\section*{Line length and negative apparent activation energy in radical-chain hydrosilylation}

\subsection*{1. Scheme and premises}

An aldehyde RCHO reacts with a radical site on H-terminated Si(111). The model has two radical states. The bare radical B is a silicon dangling bond. In the adduct A, $\mathrm{Si{-}O{-}\dot{C}HR}$, the oxygen is bound to that silicon and the unpaired electron sits on carbon. There are four steps:
\begin{equation}
\begin{aligned}
\mathrm{B}+\mathrm{RCHO} &\to \mathrm{A} && \text{addition, rate } a,\\
\mathrm{A} &\to \mathrm{B}+\mathrm{RCHO} && \text{loss of the aldehyde, rate } d,\\
\mathrm{A}+\mathrm{Si{-}H} &\to \mathrm{Si{-}O{-}CH_2R}+\mathrm{B}' && \text{abstraction, rate } h,\\
\mathrm{B} &\to \mathrm{Q} && \text{quenching, rate } q.
\end{aligned}
\label{eq:scheme}
\end{equation}
Abstraction fixes the molecule and leaves a new bare radical $\mathrm{B}'$ on the neighbour that gave up its hydrogen. Q is an inert site. A \emph{line} is the sequence of molecules fixed by one initial radical and its successors, whatever its shape on the lattice.

Premises:
\begin{enumerate}
\item Each step is a memoryless event with a constant positive rate, measured in $\mathrm{s}^{-1}$. No ordering of the rates is assumed.
\item The densities of aldehyde and quencher are contained in $a$ and $q$. They are held fixed in time and when the temperature is changed.
\item The rate $h$ is summed over the neighbouring Si--H groups. All four rates are the same at every position along the line. The supply of hydrogen sites is unlimited unless a limit is stated.
\item The adduct is not quenched, a fixed molecule stays fixed, and different lines do not interact.
\item A line starts in state B. Its length $n$ counts the fixed molecules, and averages include $n=0$.
\end{enumerate}

\subsection*{2. One link: the two-state model}

One link of the line starts in B and ends either in Q or in G, the outcome ``one more molecule fixed''. Treat both ends as absorbing. The probabilities $x(t)$ of B and $y(t)$ of A obey
\begin{equation}
\begin{pmatrix}\dot x\\ \dot y\end{pmatrix}
=-M\begin{pmatrix}x\\ y\end{pmatrix},\qquad
M=\begin{pmatrix}a+q&-d\\ -a&h+d\end{pmatrix},
\label{eq:master}
\end{equation}
with $x(0)=1$ and $y(0)=0$. The determinant of $M$ is
\begin{equation}
D=(a+q)(h+d)-ad=ah+q(h+d),
\end{equation}
and its eigenvalues are
\begin{equation}
\lambda_\pm=\tfrac12\left[a+q+h+d\pm\sqrt{(a+q-h-d)^2+4ad}\right].
\end{equation}
They are real and distinct. Their sum and their product $\lambda_+\lambda_-=D$ are positive, so both are positive. The solution of \eqref{eq:master} is
\begin{equation}
\begin{aligned}
x(t)&=\frac{(h+d-\lambda_-)e^{-\lambda_-t}-(h+d-\lambda_+)e^{-\lambda_+t}}{\lambda_+-\lambda_-},\\
y(t)&=\frac{a\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)}{\lambda_+-\lambda_-}.
\end{aligned}
\end{equation}
Integration over all times gives the mean time spent in each state during one link:
\begin{equation}
t_B=\int_0^\infty x\,\mathrm{d}t=\frac{h+d}{D},\qquad
t_A=\int_0^\infty y\,\mathrm{d}t=\frac{a}{D}.
\label{eq:times}
\end{equation}
The probability flux into G is $hy$, and that into Q is $qx$. The link therefore succeeds with probability $p$ and fails with probability $1-p$, where
\begin{equation}
p=h\,t_A=\frac{ah}{ah+q(h+d)},\qquad
1-p=q\,t_B=\frac{q(h+d)}{ah+q(h+d)}.
\label{eq:p}
\end{equation}
These probabilities include any number of returns from A to B.

\subsection*{3. Length and lifetime of a line}

By premises 1 and 3, each successful link starts an independent copy of the same problem. A line of length $n$ is $n$ successes followed by one failure:
\begin{equation}
P_n=(1-p)\,p^n,\qquad n=0,1,2,\dots
\label{eq:geom}
\end{equation}
The geometric series gives the mean length $N=\sum_n nP_n=p/(1-p)$. With \eqref{eq:p},
\begin{equation}
\boxed{\;N=\frac{ah}{q(h+d)}=\frac{k}{q},\qquad k\equiv\frac{ah}{h+d}\;}
\label{eq:N}
\end{equation}
The \emph{growth factor} $k$ is the addition rate times the fraction $h/(h+d)$ of adducts that abstract. The derivation uses the four rates and no other property of the molecule, so it holds equally for an alkene that follows scheme \eqref{eq:scheme}.

The variance of \eqref{eq:geom} is $p/(1-p)^2=N(N+1)$. If empty lines are left out of the average, the mean is $N/p=N+1$.

Suppose instead that the line must stop after $L$ molecules because the hydrogen sites run out. The probability of $n\ge j$ is still $p^j$ for $j\le L$, so the mean becomes
\begin{equation}
N_L=\sum_{j=1}^{L}p^j=N\left(1-p^L\right).
\label{eq:NL}
\end{equation}
This runs from the single link, $N_1=p$, to \eqref{eq:N} as $L\to\infty$.

Return to the unlimited line. Link $j+1$ is begun with probability $p^j$, so the mean number of links begun is $1/(1-p)$. Multiplying \eqref{eq:times} by this number gives mean total times $1/q$ in B and $a/[q(h+d)]$ in A. The mean lifetime $\tau$ of the chain and the speed $v\equiv N/\tau$ are
\begin{equation}
\tau=\frac1q\left(1+\frac{a}{h+d}\right),\qquad
v=\frac{ah}{a+h+d}.
\label{eq:tau}
\end{equation}
Thus $k$ counts molecules per unit time spent as a bare radical, and $v$ counts them per unit total time. The length is set by $k$ because quenching acts on B. The ratio $v/k=(h+d)/(a+h+d)$ tends to 1 for $a\ll h+d$.

\subsection*{4. Apparent activation energy}

Let $\beta=1/(k_BT)$, and let each rate have the Arrhenius form
\begin{equation}
r=\nu_r\,e^{-\beta E_r},\qquad r=a,\,d,\,h,\,q,
\end{equation}
with $\nu_r>0$ and $E_r\ge0$ independent of temperature. Define the apparent activation energy of any positive quantity $X$ as
\begin{equation}
E_X=-\frac{\partial\ln X}{\partial\beta}=k_BT^2\,\frac{\partial\ln X}{\partial T}.
\end{equation}
A negative $E_X$ means that $X$ falls on heating. Introduce the return fraction $f$ of the adduct and the difference $\Delta$ of its two barriers:
\begin{equation}
f=\frac{d}{h+d},\qquad \Delta=E_d-E_h,\qquad
\frac dh=\frac{\nu_d}{\nu_h}\,e^{-\beta\Delta}.
\label{eq:f}
\end{equation}
Differentiating $\ln k=\ln a+\ln h-\ln(h+d)$ gives
\begin{equation}
E_k=E_a+E_h-\frac{hE_h+dE_d}{h+d}=E_a-f\Delta,\qquad
E_N=E_k-E_q.
\label{eq:Ek}
\end{equation}

\paragraph{Limits.} For $d\ll h$, $f\to0$, so $k\to a$ and $E_k\to E_a$. For $d\gg h$, $f\to1$, and
\begin{equation}
\boxed{\;k\to k_\infty=\frac{ah}{d},\qquad E_k\to E_a+E_h-E_d\;}
\label{eq:limit}
\end{equation}
At finite $d/h$ the departures from this limit are
\begin{equation}
\frac{k}{k_\infty}=f,\qquad
E_k-(E_a+E_h-E_d)=(1-f)\,\Delta.
\label{eq:depart}
\end{equation}

\paragraph{Energy levels.} Build a level scheme from the activation energies, with B plus a free aldehyde at zero. The top of the addition barrier lies at $W_0=E_a$, the adduct at $E_a-E_d$, and the top of the abstraction barrier at $W_1=E_a-E_d+E_h$. Equation \eqref{eq:Ek} becomes
\begin{equation}
E_k=(1-f)\,W_0+f\,W_1.
\label{eq:mean}
\end{equation}
The limit in \eqref{eq:limit} is $W_1$. It is negative when the top of the abstraction barrier lies below the separated reactants.

\paragraph{Sign.} By \eqref{eq:Ek}, $E_k<0$ if and only if $f\Delta>E_a$. Heating then lowers the successful fraction $1-f$ by a larger factor than it raises $a$. This requires $\Delta>E_a\ge0$. For positive $\Delta$ the ratio $d/h$ rises with temperature from zero towards $\nu_d/\nu_h$. Hence $E_k$ is negative at some temperature if and only if
\begin{equation}
\frac{\nu_d}{\nu_d+\nu_h}\,\Delta>E_a.
\label{eq:sign}
\end{equation}
To have both $d\gg h$ and $W_1<0$, the prefactors must satisfy $\nu_d\gg\nu_h$.

\paragraph{Longest lines.} From \eqref{eq:f}, $\partial f/\partial\beta=-\Delta f(1-f)$, so
\begin{equation}
\frac{\partial E_N}{\partial\beta}=\frac{\partial E_k}{\partial\beta}=\Delta^2f(1-f)\ge0.
\label{eq:curv}
\end{equation}
Both $\ln k$ and $\ln N$ are concave in $\beta$, and for $\Delta\ne0$ a stationary point is the single maximum. Take $0<E_a-E_q<\Delta$. Then $E_N$ vanishes at $f^*=(E_a-E_q)/\Delta$, and \eqref{eq:f} gives the temperature of the maximum:
\begin{equation}
k_BT_N=\frac{\Delta}{\ln\left[\dfrac{\nu_d}{\nu_h}\,\dfrac{1-f^*}{f^*}\right]},\qquad
N_{\max}=(1-f^*)\,\frac{\nu_a}{\nu_q}\,e^{-(E_a-E_q)/k_BT_N}.
\label{eq:TN}
\end{equation}
The maximum exists provided the argument of the logarithm exceeds 1. For $0<E_a<\Delta$, the temperature $T_k$ at which $k$ peaks follows from the same formula and proviso with $f^*=E_a/\Delta$.

\subsection*{5. Numbers}

All eight parameters below are assumed. The results belong to this model of an aldehyde on H-terminated Si(111), not to a particular compound.
\begin{center}
\begin{tabular}{lcc}
step & $\nu_r$ ($\mathrm{s}^{-1}$) & $E_r$ (eV)\\ \hline
addition, $a$ & $1 \times 10^{4}$ & $0.10$\\
loss, $d$ & $1 \times 10^{15}$ & $0.85$\\
abstraction, $h$ & $1 \times 10^{11}$ & $0.55$\\
quenching, $q$ & $10$ & $0.05$
\end{tabular}
\end{center}
They give $\Delta=0.30$ eV and $W_1=-0.20$ eV, and they satisfy \eqref{eq:sign}. The elementary rates, in $\mathrm{s}^{-1}$, are:
\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $a$ & $h$ & $d$ & $q$\\ \hline
$250$ & $96.4$ & $0.818$ & $0.00732$ & $0.982$\\
$300$ & $209$ & $57.6$ & $5.26$ & $1.45$\\
$400$ & $550$ & $1.18 \times 10^{4}$ & $1.95 \times 10^{4}$ & $2.34$\\
$600$ & $1450$ & $2.40 \times 10^{6}$ & $7.25 \times 10^{7}$ & $3.80$
\end{tabular}
\end{center}
Equations \eqref{eq:N}, \eqref{eq:f} and \eqref{eq:Ek} then give:
\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $f$ & $k$ ($\mathrm{s}^{-1}$) & $N$ & $E_k$ (eV) & $E_N$ (eV)\\ \hline
$250$ & $0.00888$ & $95.5$ & $97.3$ & $0.097$ & $0.047$\\
$300$ & $0.0836$ & $191$ & $132$ & $0.075$ & $0.025$\\
$400$ & $0.624$ & $207$ & $88.1$ & $-0.087$ & $-0.137$\\
$600$ & $0.968$ & $46.3$ & $12.2$ & $-0.190$ & $-0.240$
\end{tabular}
\end{center}

At $300$ K a link succeeds with probability $p=0.9925$. The chain lives for $\tau=2.99$ s on average and has speed $v=44.3\ \mathrm{s}^{-1}$. This is below $k$ because part of the lifetime is spent as the adduct. A limit of $L=100$ sites would cut the mean length from $132$ to $70.0$, by \eqref{eq:NL}.

From $300$ K to $600$ K all four elementary rates rise. Yet $k$ falls by a factor of $4.13$ and $N$ by a factor of $10.9$.

The lines are longest at $T_N=322$ K, where $N_{\max}=137$. The growth factor peaks at $T_k=352$ K, and $d=h$ is reached at $378$ K. Between $T_N$ and $T_k$ the lines shorten on heating although $k$ still rises, so a negative $E_N$ does not imply a negative $E_k$. Above $T_k$ the energy $E_k$ is negative, starting while $d$ is still smaller than $h$.

The limit \eqref{eq:limit} is tested by \eqref{eq:depart}. At $600$ K, where $d/h=30.2$, $k_\infty$ exceeds $k$ by $3.3$\,\% and $E_k$ lies $9.6$ meV above $W_1$. At $300$ K, where $d/h=0.0912$, $k_\infty$ is $12.0$ times $k$, and $W_1$ and $E_k$ have opposite signs.

Where does the line length pass from one limit to the other? The plot shows $N=k/q$ against temperature for the eight assumed parameters, together with the limit $a/q$ for $d\ll h$, which rises on heating, and the limit $k_\infty/q$ for $d\gg h$, which falls. The length follows $a/q$ in the cold, peaks at $T_N=322$ K, is half of either limit where the two cross at $378$ K ($d=h$), and then approaches $k_\infty/q$ from below.

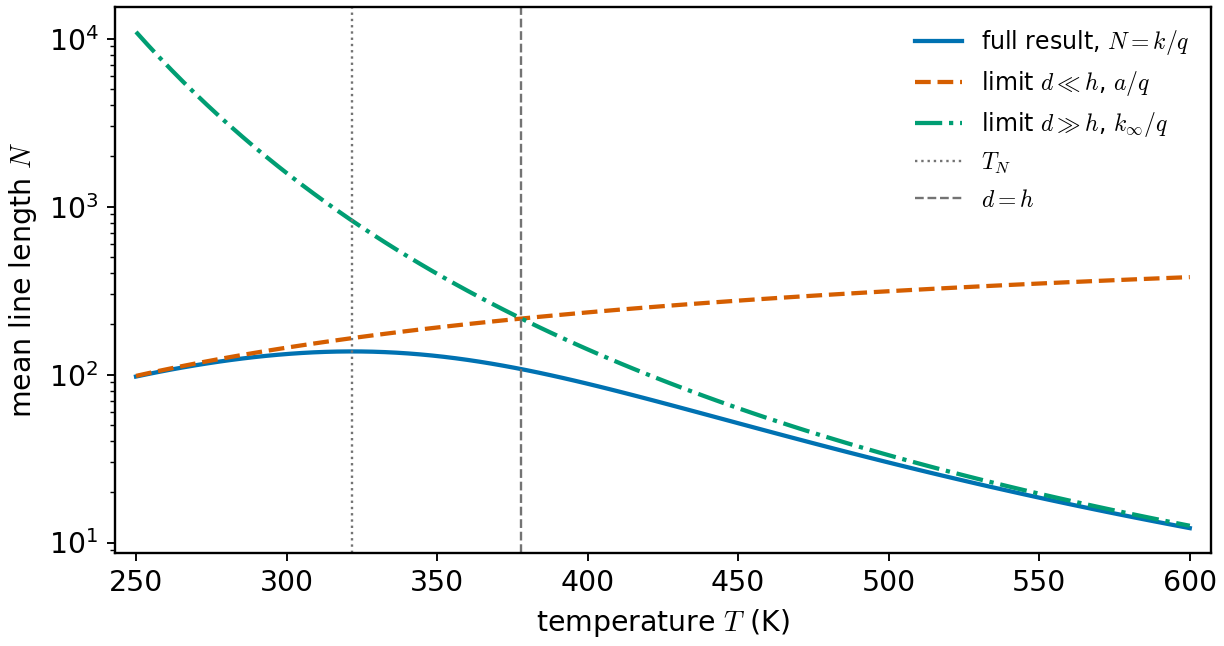

\subsection*{6. Comparison with the general statement}

Keep the premises, but let the adduct pass through $m$ states $\mathrm{A}_1,\dots,\mathrm{A}_m$ in series. Addition leads from B to $\mathrm{A}_1$ at rate $a$. State $\mathrm{A}_j$ moves forward at rate $h_j$ and backward at rate $d_j$, both of Arrhenius form, with $\mathrm{A}_0=\mathrm{B}$ and $\mathrm{A}_{m+1}=\mathrm{G}$.

Let $u_j$ be the probability of reaching G before B from $\mathrm{A}_j$, so that $u_0=0$ and $u_{m+1}=1$. Conditioning on the next step gives $(h_j+d_j)u_j=h_ju_{j+1}+d_ju_{j-1}$, that is,
\begin{equation}
u_{j+1}-u_j=\frac{d_j}{h_j}\,(u_j-u_{j-1})=\rho_j\,u_1,\qquad
\rho_j=\prod_{i=1}^{j}\frac{d_i}{h_i},\quad \rho_0=1.
\end{equation}
The differences for $j=0,\dots,m$ add up to 1, so $u_1=1/\sum_j\rho_j$. From B, addition precedes quenching with probability $a/(a+q)$. The adduct then either reaches G or returns to B, where the link starts afresh:
\begin{equation}
p=\frac{a}{a+q}\left[u_1+(1-u_1)\,p\right]
\quad\Longrightarrow\quad p=\frac{au_1}{q+au_1}.
\end{equation}
The distribution \eqref{eq:geom} holds with this $p$, and
\begin{equation}
N=\frac kq,\qquad \frac1k=\frac{1}{au_1}=\sum_{j=0}^{m}\frac{\rho_j}{a}.
\label{eq:genk}
\end{equation}
Each term $\rho_j/a$ is a constant times $e^{\beta W_j}$, where
\begin{equation}
W_j=E_a+\sum_{i=1}^{j}\left(E_{h_i}-E_{d_i}\right)
\end{equation}
is the height of barrier top $j$ above the separated reactants. Differentiating $\ln(1/k)$ once and twice with respect to $\beta$ gives
\begin{equation}
E_k=\sum_{j=0}^{m}w_jW_j,\qquad
\frac{\partial E_k}{\partial\beta}=\sum_{j=0}^{m}w_j\,(W_j-E_k)^2,\qquad
w_j=\frac{\rho_j}{\sum_i\rho_i}.
\label{eq:genE}
\end{equation}
The weights are positive and sum to 1. For any $m$, therefore, $E_k$ is a weighted mean of the barrier tops and does not rise on heating. It can be negative only if at least one top lies below the separated reactants. Lowering the level of an adduct state at fixed tops and prefactors divides its $h_j$ and $d_j$ by the same factor, which leaves $k$ and $N$ unchanged.

For $m=1$ the weights are $w_0=1-f$ and $w_1=f$. Equation \eqref{eq:genk} reduces to \eqref{eq:N}, and \eqref{eq:genE} reduces to \eqref{eq:mean} and \eqref{eq:curv}. At a given temperature, any longer series has the same length distribution as the two-state model with the same $a$ and $q$ and with $d/h=\sum_{j=1}^m\rho_j$. For $m=0$, addition fixes the molecule directly, so $k=a$ and $E_k=E_a\ge0$. One bare radical and one reversible adduct thus form the smallest model of this family whose growth factor can fall on heating.